# Persistent ringing of the trapezoidal rule on stiff modes

A mode that relaxes with time constant $\tau$ is multiplied, in each trapezoidal step of length $\Delta t$, by

$$r=\frac{1-\Delta t/(2\tau)}{1+\Delta t/(2\tau)} .$$

For $\Delta t\gg\tau$ this factor approaches $-(1-4\tau/\Delta t)$, so an error alternates in sign and needs about $\Delta t/(4\tau)$ steps to fall by a factor $e$.

Throughout, the step is constant, $t_n=n\Delta t$, and a subscript $n$ marks a value on the time grid. We abbreviate $a=\Delta t/(2\tau)$ and call a mode *stiff* if $a>1$.

### 1. At "a mode": the premises

The device equations are taken to be discretised in space, with the potential eliminated through Poisson's equation. The remaining unknowns are charges, collected in a vector $x$. Both $x$ and the gate voltage $V$ are measured from a steady operating point. Three premises are used.

- The equations are linear, $\dot x=-Ax+bV(t)$, with a constant matrix $A$ and a constant vector $b$. For a nonlinear device, the results refer to the equations linearised about the operating point.
- $A$ has a complete set of eigenvectors, with real positive eigenvalues $1/\tau_k$.
- Each implicit step is solved without iteration error or rounding error.

Put the eigenvectors in the columns of a matrix $W$, so that $W^{-1}AW$ is diagonal, and write $x=Wq$. Multiplying the equation of motion by $W^{-1}$ gives $\dot q_k=-q_k/\tau_k+(W^{-1}b)_kV$. Define $u_k=\tau_k(W^{-1}b)_kV$ and drop the index:

$$\dot q=\frac{u-q}{\tau}\equiv j. \tag{1}$$

This is a relaxing mode. Its charge is $q$, its current is $j$, and the drive $u(t)$ is the charge it would hold in a steady state at the present gate voltage.

### 2. At "each trapezoidal step": why one mode can be treated alone

Integrate the equation of motion from $t_n$ to $t_{n+1}$, and replace the integral of the right side by $\Delta t$ times the mean of its two end values. This defines the rule:

$$x_{n+1}-x_n=\frac{\Delta t}{2}\left[-A(x_n+x_{n+1})+b(V_n+V_{n+1})\right].$$

The matrix that multiplies the unknown $x_{n+1}$ is $1+\Delta t\,A/2$. Its eigenvalues $1+\Delta t/(2\tau_k)$ are positive, so the step has a unique solution.

The update contains no matrix besides $A$ and the identity. The same $W$ therefore diagonalises it, and stepping the whole device is equivalent to stepping each mode separately:

$$q_{n+1}-q_n=\frac{\Delta t}{2}(j_n+j_{n+1}),\qquad j_n=\frac{u_n-q_n}{\tau}. \tag{2}$$

Every mode is advanced with the same $\Delta t$, whatever its own time constant. A step that resolves a slow mode can thus leave a fast mode of the same device with $a\gg1$.

### 3. At "is multiplied": which quantity is meant

Insert the currents in (2) and collect the terms in $q_{n+1}$:

$$(1+a)\,q_{n+1}=(1-a)\,q_n+a\,(u_n+u_{n+1}).$$

Take two sequences that obey this equation with the same drive but different starting values. On subtraction the drive cancels, and their difference $\delta_n$ satisfies

$$\delta_{n+1}=r\,\delta_n,\qquad r=\frac{1-a}{1+a}. \tag{3}$$

The factor $r$ therefore propagates a perturbation of the computed charge, for any gate waveform.

If the drive has a constant value $U$, then $q_n=U$ is itself a solution of (2). The distance from the steady state, $y_n=q_n-U$, is then such a difference, and $y_n=r^ny_0$. The differential equation (1) gives instead $y(t_n)=y_0e^{-t_n/\tau}=y_0e^{-2an}$. The error of the computed charge is

$$E_n=y_0\left(r^n-e^{-2an}\right). \tag{4}$$

### 4. At "alternates in sign": where the minus sign comes from

Split (3) into two operations. The first follows the old slope $-y_n/\tau$ for half a step and yields $y^*=(1-a)y_n$. The second follows the new slope for the other half, $y_{n+1}=y^*-a\,y_{n+1}$, and so divides $y^*$ by $1+a$.

For $a>1$ the half step is longer than $\tau$, and the first operation carries the charge past its steady value, to a distance $(a-1)|y_n|$ on the other side. The second operation divides by a positive number, so it shortens this distance without changing the side. Three cases result:

| Step | Factor | Behaviour of $y_n$ |
|---|---|---|
| $\Delta t<2\tau$ | $0<r<1$ | decays with fixed sign |
| $\Delta t=2\tau$ | $r=0$ | vanishes after one step |
| $\Delta t>2\tau$ | $-1<r<0$ | decays with alternating sign |

The period of the alternation is $2\Delta t$. It is set by the time grid, since (1) with constant drive has no oscillating solution.

The error (4) alternates as well when its first term dominates. For $a\ge2$ we have $|r|\ge1/3$ and $e^{-2a}\le e^{-4}<1/3$, so $E_n$ has the sign of $y_0r^n$ for every $n\ge1$.

### 5. At "approaches": the remainder

Multiply the numerator and denominator of $r$ by $2\tau$ and separate the limit $-1$:

$$r=\frac{2\tau-\Delta t}{2\tau+\Delta t}=-1+\frac{4\tau}{\Delta t+2\tau}.$$

Adding and subtracting $4\tau/\Delta t$ gives

$$r=-\left(1-\frac{4\tau}{\Delta t}\right)-\frac{8\tau^2}{\Delta t\,(\Delta t+2\tau)}. \tag{5}$$

The last term is smaller in magnitude than $8(\tau/\Delta t)^2$, which establishes the limiting form. The coefficient 4 has two equal sources. For a stiff mode $|r|=(1-2\tau/\Delta t)/(1+2\tau/\Delta t)$, and the numerator and the denominator each lower the value by $2\tau/\Delta t$ to first order.

As $\tau/\Delta t\to0$, the factor $e^{-\Delta t/\tau}$ of the differential equation tends to zero while $|r|$ tends to one. The faster a stiff mode relaxes in the differential equation, the more slowly it decays in the computation.

### 6. At "about $\Delta t/(4\tau)$ steps": bounds for the count

Define the count $N_e$, which need not be an integer, by $|r|^{N_e}=e^{-1}$. For a stiff mode put $z=1/a=2\tau/\Delta t$, so that $0<z<1$. Then

$$-\ln|r|=\ln\frac{1+z}{1-z}=2\operatorname{artanh}z=2\left(z+\frac{z^3}{3}+\frac{z^5}{5}+\dots\right),$$

and hence

$$N_e=\frac{1}{2\operatorname{artanh}(2\tau/\Delta t)}. \tag{6}$$

All terms of the series are positive, so $\operatorname{artanh}z>z$. Replacing the coefficients $1/3,1/5,\dots$ by one gives a larger, geometric series, so $\operatorname{artanh}z<z/(1-z^2)$. Taking reciprocals yields $(1-z^2)/(2z)<N_e<1/(2z)$, that is,

$$\frac{\Delta t}{4\tau}-\frac{\tau}{\Delta t}<N_e<\frac{\Delta t}{4\tau}. \tag{7}$$

The estimate $\Delta t/(4\tau)$ is thus too high by less than $\tau/\Delta t$ of a step. In simulated time, the envelope of the ringing decays with the time constant

$$\tau_{\rm ring}=N_e\,\Delta t\simeq\frac{\Delta t^2}{4\tau}\qquad(\Delta t\gg\tau). \tag{8}$$

In this limit, halving the step halves the number of ringing steps and divides their duration by four. A reduction of the amplitude by a factor $F$ takes $N_e\ln F$ steps, rounded up to a whole number.

### 7. At "stiff": why stability and second order do not prevent ringing

For every $a>0$ we have $|1-a|<1+a$ and therefore $|r|<1$. Each mode decays at any step length, and in this sense the rule is stable. The inequality does not keep $|r|$ away from one, so it sets no positive lower bound on the rate of decay.

The order of the rule concerns the limit $a\to0$. For $a<1$, $\ln r=-2\operatorname{artanh}a$, and with $n=t_n/\Delta t$,

$$r^n=\exp\left[-\frac{t_n}{\tau}\left(1+\frac{\Delta t^2}{12\tau^2}+\dots\right)\right].$$

The relative error of the decay rate is of second order in $\Delta t$. This series diverges for $a>1$, so it says nothing about a stiff mode.

The two ranges are linked by the identity $r(1/a)=-r(a)$, which follows on multiplying the numerator and denominator of $r(1/a)$ by $a$. Replacing $a$ by $1/a$ replaces $\tau$ by $\Delta t^2/(4\tau)$. A stiff mode therefore has the same computed envelope as a slow mode with this longer time constant.

Now let the device also have a slow mode with $\tau_s>\Delta t/2$. In that range the factor $r$ is positive and increases with the time constant. The stiff mode consequently decays more slowly in the computation than the slow one if $\Delta t^2/(4\tau)>\tau_s$, or

$$\Delta t>2\sqrt{\tau\tau_s}. \tag{9}$$

If both are excited and (9) holds, the ringing outlasts that slow mode.

### 8. At "an error": how a gate step supplies it

Equation (3) fixes the decay but leaves the amplitude open. Let the mode start at $q_0=0$, and let the gate step raise the drive from $0$ to $U$. We consider two ways of placing the step on the grid.

**Case A: the grid starts just after the jump.** Here $u_n=U$ for all $n\ge0$. The charge is continuous across the jump because the current in (1) is finite. Thus $y_0=-U$, and

$$q_n=U(1-r^n),\qquad j_n=\frac{U}{\tau}\,r^n. \tag{10}$$

For $a\gg1$ the first values of the charge lie alternately near $2U$ and near $0$. The initial amplitude of the ringing is the whole step.

**Case B: the jump lies within the first interval.** Here $u_0=0$ and $u_n=U$ for $n\ge1$. The rule samples the drive at the grid points, so it treats this as a linear ramp of duration $\Delta t$.

To obtain the current, define the slope $s_n=(u_{n+1}-u_n)/\Delta t$. Subtracting successive values of $j_n=(u_n-q_n)/\tau$ and using (2) gives

$$j_{n+1}-j_n=2a\,s_n-a\,(j_n+j_{n+1}).$$

Since $2a/(1+a)=1-r$, this is

$$j_{n+1}=r\,j_n+(1-r)\,s_n. \tag{11}$$

With $j_0=0$, $s_0=U/\Delta t$ and all later slopes zero, we find for $n\ge1$

$$j_n=\frac{U}{\tau+\Delta t/2}\,r^{\,n-1},\qquad U-q_n=\tau j_n=\frac{U}{1+a}\,r^{\,n-1}. \tag{12}$$

For comparison, differentiating (1) gives $\tau\,dj/dt=\dot u-j$. For the ramp its solution reaches $j(\Delta t)=(U/\Delta t)(1-e^{-2a})$ and is then multiplied by $e^{-2a}$ in each step.

Let $\tau\to0$ at fixed $\Delta t$ and $U$. The charge in (12) converges to $U$, but the current tends to $(-1)^{n-1}\,2U/\Delta t$. A computed charge that looks settled can therefore be accompanied by a current that rings at twice the charging current of the ramp.

### 9. At "persistent": what becomes of the charge balance

By (2), the charge transferred in one step is $\Delta t$ times the mean of two successive currents. While the drive is constant, that mean is

$$\frac{j_n+j_{n+1}}{2}=\frac{1+r}{2}\,j_n=\frac{j_n}{1+a}.$$

For large $a$, successive currents nearly cancel. Averaging neighbouring values divides the amplitude of the ringing by $1+a$, but it changes neither the alternation nor $N_e$.

Summing the transferred charge over all steps of case A gives a geometric series:

$$\frac{\Delta t}{1+a}\,\frac{U}{\tau}\sum_{n=0}^{\infty}r^n=\frac{2aU}{(1+a)(1-r)}=U.$$

By (10), the charge transferred in the first $n$ steps is $U(1-r^n)$, which for a stiff mode alternates about $U$. Its limit for $n\to\infty$ is the correct total for every step length.

### 10. At "time constant $\tau$": a fast mode in a gate stack

Take a one-dimensional model of a MOSFET gate. A silicon gate layer of thickness $L$, permittivity $\varepsilon_s$ and uniform electron density $n_g$ lies on an oxide of thickness $t_{\rm ox}$ and permittivity $\varepsilon_{\rm ox}$. The channel beneath the oxide is an equipotential held at a fixed voltage.

In the model the electrons follow the field instantly with a constant mobility $\mu$. The conductivity is then $\sigma=q_e n_g\mu$, where $q_e$ is the elementary charge, and the uniform density carries no diffusion current. Charge that accumulates at the boundary with the oxide is treated as a sheet of density $q$ per unit area.

Let $v$ be the voltage drop across the silicon layer, with fields and currents counted positive from the gate contact towards the channel. Define the capacitances per unit area $C_s=\varepsilon_s/L$ and $C_{\rm ox}=\varepsilon_{\rm ox}/t_{\rm ox}$. Gauss's law at the sheet and conservation of charge read

$$q=C_{\rm ox}(V-v)-C_sv,\qquad \dot q=\frac{\sigma v}{L}.$$

The first relation gives $v=(C_{\rm ox}V-q)/(C_{\rm ox}+C_s)$. Inserting it in the second reproduces (1), with

$$u=C_{\rm ox}V,\qquad \tau=\frac{L\,(C_s+C_{\rm ox})}{\sigma}=\frac{\varepsilon_s}{\sigma}\left(1+\frac{C_{\rm ox}}{C_s}\right). \tag{13}$$

Here $j$ is the conduction current density in the layer. The time constant is the dielectric relaxation time $\varepsilon_s/\sigma$, lengthened by the oxide capacitance.

### 11. With numbers: a gate step on a Si MOSFET

Apply a gate step of 0.1 V and integrate with $\Delta t$ = 0.1 ps. The static relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The assumed parameters of the model are $n_g$ = 10²⁰ cm⁻³, $\mu$ = 100 cm²/(V s), $L$ = 20 nm, $t_{\rm ox}$ = 5 nm and a relative oxide permittivity of 4. The results below belong to this model.

Equation (13) gives $\tau$ = 1.53 fs and a final sheet charge $U$ = 7.08 × 10⁻⁸ C/cm². The step is 65.3 time constants long, so the mode is stiff, with $a$ = 32.7.

Over one step the differential equation multiplies a deviation by 4.3 × 10⁻²⁹. The trapezoidal rule multiplies it by $r$ = -0.9406, for which the limiting form in (5) gives -0.9388. Equation (6) yields $N_e$ = 16.326, between the bounds 16.316 and 16.331 of (7).

The table follows from (10) and (12).

| $n$ | $t_n$ (ps) | $q_n/U$, case A | $j_n$ (A/cm²), case B |
|---|---|---|---|
| 1 | 0.100 | 1.94 | 1.37 × 10⁶ |
| 2 | 0.200 | 0.115 | −1.29 × 10⁶ |
| 3 | 0.300 | 1.83 | 1.22 × 10⁶ |
| 4 | 0.400 | 0.217 | −1.14 × 10⁶ |
| 20 | 2 | 0.706 | −4.29 × 10⁵ |
| 21 | 2.10 | 1.28 | 4.04 × 10⁵ |

In case B the charge after the first step falls short of $U$ by 3.0 percent. The current at that time is 1.94 times the value of 7.08 × 10⁵ A/cm² that the differential equation gives at the end of the ramp.

Suppose the device also has a slow mode with an assumed time constant $\tau_s$ = 1 ps. The threshold in (9) is then 0.0783 ps. The chosen step exceeds it, so the ringing outlasts that mode.

The plot below shows the decay time of the computed envelope, $-\Delta t/\ln|r|$, against the step for the two modes, with $\tau$ = 1.53 fs and $\tau_s$ = 1 ps held fixed. For the fast mode it is close to $\tau$ at short steps, dips at $\Delta t=2\tau$, where $r$ vanishes, and then rises towards the limit $\Delta t^2/(4\tau)$ of (8). It crosses the curve of the slow mode at $\Delta t$ = 0.0783 ps, beyond which the fast mode is the last to die out in the computation.

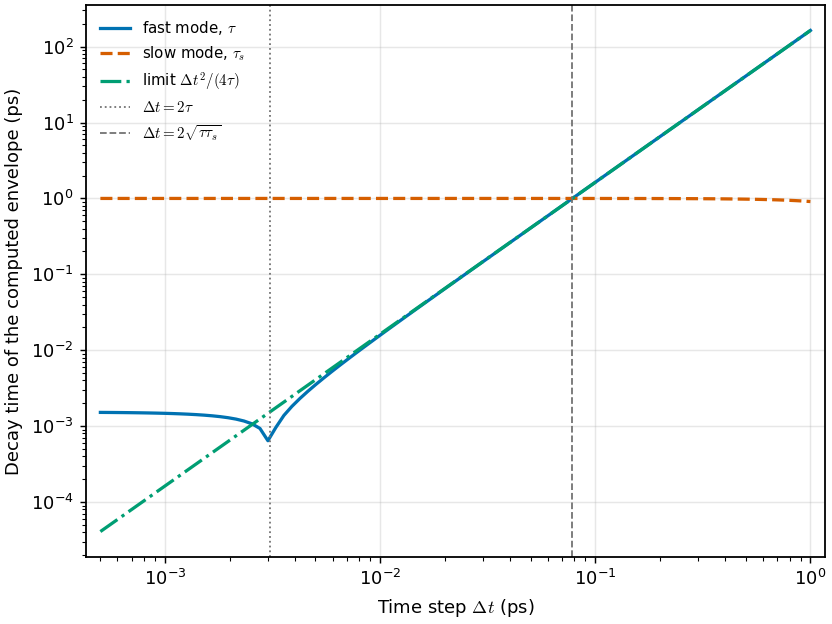

By (8), the envelope of the ringing decays with $\tau_{\rm ring}$ = 1.63 ps, which is 1070 times the time constant of the fast mode. A reduction by a factor of 100 takes the differential equation 7.05 fs. It takes the trapezoidal rule 76 steps, or 7.60 ps.